\section*{Rigid motion of naphthalene in a crystal: the TLS model}

\subsection*{Conventions and the result}

A naphthalene molecule in a crystal moves as a rigid body. Fix Cartesian axes and an origin in its mean position. An atom has mean position $\mathbf r=(x,y,z)$ and instantaneous displacement $\mathbf u$, with $\langle\mathbf u\rangle=0$. Angle brackets average over time and over equivalent molecules. Vectors are columns, and rotations are in radians. The mean-square displacement tensor is
\begin{equation}
U(\mathbf r)=\langle \mathbf u\,\mathbf u^{T}\rangle .
\end{equation}
If $\mathbf u$ is Gaussian, the atom's scattering amplitude at scattering vector $\mathbf k$ carries the factor $\langle e^{i\mathbf k\cdot\mathbf u}\rangle=\exp(-\tfrac12\mathbf k^{T}U\mathbf k)$. Diffraction then supplies $U$ at each atom, and a parameter is called observable here if these tensors fix it.

Let $\mathbf t$ be the displacement of the body point at the origin and $\boldsymbol\lambda$ the small rotation vector, both of zero mean. Define
\begin{equation}
T=\langle\mathbf t\mathbf t^{T}\rangle,\qquad
L=\langle\boldsymbol\lambda\boldsymbol\lambda^{T}\rangle,\qquad
S=\langle\boldsymbol\lambda\mathbf t^{T}\rangle,
\end{equation}
so that $S_{ij}=\langle\lambda_i t_j\rangle$. The matrix that turns a rotation into a displacement is
\begin{equation}
A(\mathbf r)=\begin{pmatrix}0&z&-y\\-z&0&x\\y&-x&0\end{pmatrix},\qquad
A(\mathbf r)\boldsymbol\lambda=\boldsymbol\lambda\times\mathbf r .
\end{equation}
Two abbreviations serve both derivations, with $I$ the unit matrix:
\begin{equation}
K=(\operatorname{tr}L)\,I-L,\qquad
\mathbf g=\begin{pmatrix}S_{32}-S_{23}\\S_{13}-S_{31}\\S_{21}-S_{12}\end{pmatrix}.
\end{equation}
The vector $\mathbf g$ vanishes when $S$ is symmetric, and not otherwise.

The result to be derived is
\begin{equation}
U(\mathbf r)=T+ALA^{T}+AS+S^{T}A^{T},
\end{equation}
with three properties. The trace of $S$ is indeterminate, so 20 of the 21 parameters are observable. The tensor $L$ does not depend on the origin. If $L$ has at least two positive eigenvalues, one origin, and no other, makes $S$ symmetric, and the same origin minimises $\operatorname{tr}T$. For a molecule on an inversion centre, that origin is the centre.

\subsection*{First route: averaging matrices}

Start from the displacement of a rigid body to first order in the rotation,
\begin{equation}
\mathbf u=\mathbf t+\boldsymbol\lambda\times\mathbf r=\mathbf t+A\boldsymbol\lambda .
\end{equation}

\textbf{Predict.} How many terms does $\mathbf u\mathbf u^{T}$ have, and which two are transposes of each other?

There are four. Since $A$ is constant during the average,
\begin{equation}
U=\langle\mathbf t\mathbf t^{T}\rangle
+A\langle\boldsymbol\lambda\boldsymbol\lambda^{T}\rangle A^{T}
+A\langle\boldsymbol\lambda\mathbf t^{T}\rangle
+\langle\mathbf t\boldsymbol\lambda^{T}\rangle A^{T},
\end{equation}
and the last two are the transposed pair. Inserting the definitions gives the stated formula. The symmetric $T$ and $L$ have 6 parameters each and $S$ has 9, which makes 21.

\textbf{Predict.} What happens to $U$ when $S$ is replaced by $S+cI$?

The change is $c(A+A^{T})=0$, because $A$ is antisymmetric. At least one parameter is therefore lost. To show that no other is lost, use the carbon positions. As an assumed model geometry, take two coplanar regular hexagons of side $b$ that share an edge. With $x$ along the long axis and $z$ normal to the plane, the ten carbons are at
\begin{equation}
\left(0,\pm\tfrac12\right)b,\qquad
\left(\pm\tfrac{\sqrt3}{2},\pm1\right)b,\qquad
\left(\pm\sqrt3,\pm\tfrac12\right)b,
\end{equation}
with all sign combinations. Setting $z=0$ in the formula gives
\begin{equation}
\begin{aligned}
U_{11}&=T_{11}-2yS_{31}+y^2L_{33},\\
U_{22}&=T_{22}+2xS_{32}+x^2L_{33},\\
U_{12}&=T_{12}+xS_{31}-yS_{32}-xyL_{33},\\
U_{33}&=T_{33}+2yS_{13}-2xS_{23}+y^2L_{11}+x^2L_{22}-2xyL_{12},\\
U_{13}&=T_{13}+y(S_{11}-S_{33})-xS_{21}+xyL_{23}-y^2L_{13},\\
U_{23}&=T_{23}+yS_{12}-x(S_{22}-S_{33})+xyL_{13}-x^2L_{23}.
\end{aligned}
\end{equation}

Suppose two parameter sets give the same $U$ at all ten carbons. Each line, written for the differences of the parameters, is then a polynomial
\begin{equation}
a_0+a_1x+a_2y+a_3x^2+a_4xy+a_5y^2
\end{equation}
that vanishes at every carbon.

\textbf{Predict.} Can such a polynomial have a nonzero coefficient?

Measure $x$ and $y$ in units of $b$. The positions come in pairs $\pm\mathbf r$, so the odd and even parts vanish separately. The odd part at $(0,\tfrac12)$ gives $a_2=0$, and at $(\sqrt3,\tfrac12)$ it then gives $a_1=0$. Comparing the even part at $(\tfrac{\sqrt3}2,1)$ and $(\tfrac{\sqrt3}2,-1)$ gives $a_4=0$. What remains is
\begin{equation}
a_0+\tfrac14a_5=0,\qquad
a_0+\tfrac34a_3+a_5=0,\qquad
a_0+3a_3+\tfrac14a_5=0 .
\end{equation}
The first and third equations give $a_3=0$. The first and second then give $a_5=0$ and $a_0=0$.

All coefficients vanish. Reading them off line by line fixes the 6 elements of $T$, the 6 of $L$, the 6 off-diagonal elements of $S$, and the two differences $S_{11}-S_{33}$ and $S_{22}-S_{33}$. These are 20 observable parameters.

Now move the origin to $\mathbf p$, writing $\mathbf r=\mathbf p+\mathbf r'$ and $P=A(\mathbf p)$. The displacement becomes $\mathbf u=(\mathbf t+P\boldsymbol\lambda)+\boldsymbol\lambda\times\mathbf r'$. The rotation is unchanged and $\mathbf t'=\mathbf t+P\boldsymbol\lambda$, so
\begin{equation}
L'=L,\qquad S'=S+LP^{T},\qquad
T'=T+PLP^{T}+PS+S^{T}P^{T}.
\end{equation}

\textbf{Predict.} The antisymmetric part of $S'$ has three components, and $\mathbf p$ has three. What decides whether they can be matched?

Since $P^{T}=-P$ and $S^{T}-S=A(\mathbf g)$,
\begin{equation}
S'^{T}-S'=A(\mathbf g)+PL+LP .
\end{equation}
In the principal axes of $L$, with eigenvalues $L_i$, the element $(PL+LP)_{ij}$ equals $(L_i+L_j)P_{ij}$. Hence $PL+LP=A(K\mathbf p)$, and $S'$ is symmetric when
\begin{equation}
K\mathbf p=-\mathbf g .
\end{equation}
The eigenvalues of $K$ are $L_2+L_3$, $L_3+L_1$ and $L_1+L_2$. All are positive if at least two $L_i$ are positive, and then $\mathbf p$ exists and is unique.

Take this point as the origin, so that $S$ is symmetric, and move away by $\mathbf d$ with $D=A(\mathbf d)$. The trace changes by
\begin{equation}
\operatorname{tr}(DLD^{T})+2\operatorname{tr}(DS)
=\sum_iL_i\left(|\mathbf d|^2-d_i^2\right)+0
=\mathbf d^{T}K\mathbf d .
\end{equation}
The second trace vanishes because $D$ is antisymmetric and $S$ symmetric. The first is positive for every $\mathbf d\neq0$, so $\operatorname{tr}T$ has its minimum here.

Finally, put naphthalene on the inversion centre and the origin at the centre. Inversion turns the displacement field $\mathbf u(\mathbf r)$ into $-\mathbf u(-\mathbf r)$.

\textbf{Predict.} Which of $\mathbf t$ and $\boldsymbol\lambda$ changes sign?

We have $-\mathbf u(-\mathbf r)=-\mathbf t+\boldsymbol\lambda\times\mathbf r$, so $\mathbf t$ changes sign and $\boldsymbol\lambda$ does not. If the statistics of the motion are invariant under inversion, $S=-S$, hence $S=0$. A zero matrix is symmetric, so the centre is the special origin. The 12 parameters of $T$ and $L$ remain. The five carbons not related by inversion fix them, because the other five carry the same tensors.

\subsection*{Second route: displacement along a line}

This route starts from distances. Treat $\mathbf u$ as defined at every point of a frame that moves with the molecule. To first order, constant distance between two points requires
\begin{equation}
(\mathbf r-\mathbf r')\cdot\left[\mathbf u(\mathbf r)-\mathbf u(\mathbf r')\right]=0 .
\end{equation}
Let $\mathbf t=\mathbf u(0)$ and $\mathbf v(\mathbf r)=\mathbf u(\mathbf r)-\mathbf t$. Choosing $\mathbf r'=0$ gives $\mathbf r\cdot\mathbf v(\mathbf r)=0$. Expanding the condition for a general pair then leaves
\begin{equation}
\mathbf r'\cdot\mathbf v(\mathbf r)=-\mathbf r\cdot\mathbf v(\mathbf r') .
\end{equation}

\textbf{Predict.} What does the right-hand side say about $\mathbf v$ as a function of $\mathbf r$?

It is linear in $\mathbf r$ for each $\mathbf r'$, so $\mathbf v$ is linear. The equation also makes its matrix antisymmetric, and an antisymmetric matrix in three dimensions acts as a cross product: $\mathbf v=\boldsymbol\lambda\times\mathbf r$.

Now take a line through $\mathbf r$ with unit direction $\mathbf n$, and let $\mathbf m=\mathbf r\times\mathbf n$. The displacement along the line is
\begin{equation}
w=\mathbf n\cdot\mathbf u=\mathbf n\cdot\mathbf t+\mathbf m\cdot\boldsymbol\lambda .
\end{equation}
Sliding $\mathbf r$ along the line leaves $\mathbf m$ unchanged, so $w$ belongs to the line. Its mean square is
\begin{equation}
\langle w^2\rangle=\mathbf n^{T}T\mathbf n+\mathbf m^{T}L\mathbf m+2\mathbf m^{T}S\mathbf n .
\end{equation}
Since $\mathbf n\cdot(A\boldsymbol\lambda)=\mathbf m\cdot\boldsymbol\lambda$ for every $\boldsymbol\lambda$, we have $\mathbf m=A^{T}\mathbf n$. Substitution gives
\begin{equation}
\mathbf n^{T}U\mathbf n=\mathbf n^{T}\left(T+ALA^{T}+AS+S^{T}A^{T}\right)\mathbf n .
\end{equation}
Both matrices are symmetric and agree for every $\mathbf n$, so they are equal.

\textbf{Predict.} The six numbers in $\mathbf n$ and $\mathbf m$ enter a quadratic form with 21 coefficients. Which relation between them hides one coefficient?

It is $\mathbf n\cdot\mathbf m=0$. Adding $cI$ to $S$ adds $2c\,\mathbf m\cdot\mathbf n=0$. Conversely, let changes $\Delta T$, $\Delta L$, $\Delta S$ leave $\langle w^2\rangle$ unaltered for every line. Lines through the origin have $\mathbf m=0$, so $\Delta T=0$. Scaling $\mathbf m$ by $s$ at fixed $\mathbf n$ gives
\begin{equation}
s^2\,\mathbf m^{T}\Delta L\,\mathbf m+2s\,\mathbf m^{T}\Delta S\,\mathbf n=0
\end{equation}
for every $s$, so both terms vanish. Every $\mathbf m$ has some $\mathbf n$ perpendicular to it, which gives $\Delta L=0$. With $\mathbf m$ and $\mathbf n$ along different axes $i$ and $j$, $\Delta S_{ij}=0$. With $\mathbf m$ along $\mathbf e_i+\mathbf e_j$ and $\mathbf n$ along $\mathbf e_i-\mathbf e_j$, $\Delta S_{ii}=\Delta S_{jj}$. Hence $\Delta S=cI$, and 20 parameters are observable.

For fixed $\mathbf n$, the part of $\langle w^2\rangle$ quadratic in $\mathbf r$ is $(\mathbf r\times\mathbf n)^{T}L(\mathbf r\times\mathbf n)$. A shift of origin changes the linear and constant parts of a quadratic polynomial but not this part. As $\mathbf n$ and $\mathbf r$ vary, $\mathbf r\times\mathbf n$ takes every value, so $L$ is independent of the origin.

To find the special origin, add $\langle w^2\rangle$ for three perpendicular lines through $\mathbf r$. The sum is $\langle|\mathbf t+\boldsymbol\lambda\times\mathbf r|^2\rangle$. Using $\mathbf t\cdot(\boldsymbol\lambda\times\mathbf r)=\mathbf r\cdot(\mathbf t\times\boldsymbol\lambda)$ and $\langle\mathbf t\times\boldsymbol\lambda\rangle=\mathbf g$,
\begin{equation}
\operatorname{tr}U(\mathbf r)=\operatorname{tr}T+2\mathbf g\cdot\mathbf r+\mathbf r^{T}K\mathbf r .
\end{equation}

\textbf{Predict.} What is $T$ for an origin at $\mathbf p$, expressed through $U$?

It is $U(\mathbf p)$, because $\mathbf t$ is the displacement of the body point at the origin. Minimising $\operatorname{tr}T$ over origins therefore means minimising this polynomial. For every $\mathbf r$, $\mathbf r^{T}K\mathbf r=\langle|\boldsymbol\lambda\times\mathbf r|^2\rangle\ge0$. It vanishes for some $\mathbf r\neq0$ when every $\boldsymbol\lambda$ is parallel to that $\mathbf r$, and two positive eigenvalues of $L$ exclude this. Completing the square gives
\begin{equation}
\operatorname{tr}U(\mathbf r)=\operatorname{tr}U(\mathbf p)+(\mathbf r-\mathbf p)^{T}K(\mathbf r-\mathbf p),\qquad
\mathbf p=-K^{-1}\mathbf g ,
\end{equation}
with one minimum. Seen from $\mathbf p$, the linear term is absent, so $\mathbf g'=0$ and $S'$ is symmetric. From any other origin a linear term remains, and $S'$ is not symmetric.

For naphthalene on the inversion centre, symmetry demands $U(-\mathbf r)=U(\mathbf r)$. The term $2\mathbf m^{T}S\mathbf n$ is odd in $\mathbf r$ and must vanish for every line. By the argument above, $S=cI$, and the indeterminate $c$ may be set to zero. The linear term of $\operatorname{tr}U$ vanishes too, so its minimum lies at the centre.

\subsection*{The two origins in numbers}

Take an assumed side $b=1.40$~\AA\ and assumed diagonal tensors. The elements $T_{11},T_{22},T_{33}$ are 0.040, 0.035 and 0.030~\AA$^2$, and $L_{11},L_{22},L_{33}$ are 0.005, 0.003 and 0.004~rad$^2$. With the origin at the centre and $S=0$, the model gives $U_{33}=0.0324$~\AA$^2$ at the carbon $(0,\tfrac12)b$ and the larger value 0.0501~\AA$^2$ at $(\sqrt3,\tfrac12)b$.

\textbf{Predict.} If the origin is moved to this outer carbon, does $S$ stay zero?

From $S'=LP^{T}$, $S'_{32}=L_{33}p_1=0.00970$~\AA\,rad and $S'_{23}=-L_{22}p_1=-0.00727$~\AA\,rad, so $S'$ is not symmetric. The trace of $T$ rises from 0.105 to 0.151~\AA$^2$. Applying $-K^{-1}\mathbf g'$ gives a shift of −2.42~\AA\ along $x$ and −0.700~\AA\ along $y$, which leads back to the centre.

The plot below shows $\operatorname{tr}T$ as the origin moves from the centre by a signed distance $d$ along each axis in turn, with the motion fixed by the assumed $T$ and $L$ above and $S=0$ at the centre. All three curves have their minimum at the centre. The rise is steepest along $y$, where the eigenvalue of $K$, $L_{33}+L_{11}=0.00900$ rad$^2$, is largest.

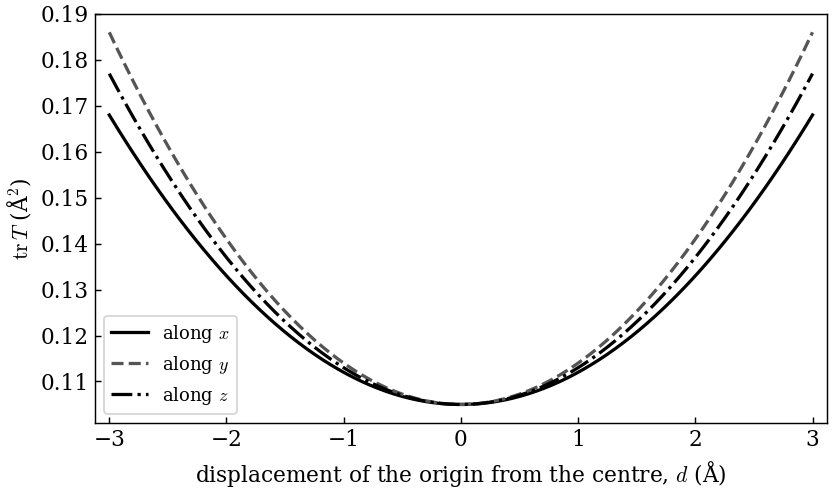

\subsection*{What each route assumes}

Both routes assume a rigid molecule, displacements of first order in the rotation, and finite second moments. The unique origin requires at least two positive eigenvalues of $L$. Gaussian displacements enter through the scattering factor, not through the derivation of $U(\mathbf r)$.

The first route takes $\mathbf u=\mathbf t+\boldsymbol\lambda\times\mathbf r$ as its starting point. Its parameter count uses the tensors at ten carbons in the model geometry. Its treatment of the centre assumes that the joint statistics of $\mathbf t$ and $\boldsymbol\lambda$ are invariant under inversion, and it obtains $S=0$.

The second route derives the displacement from constant distances. Its parameter count assumes that $U$ is known at every point of the moving frame. Its treatment of the centre uses the evenness of $U$ alone, so it obtains $S=cI$ and sets $c=0$ by convention.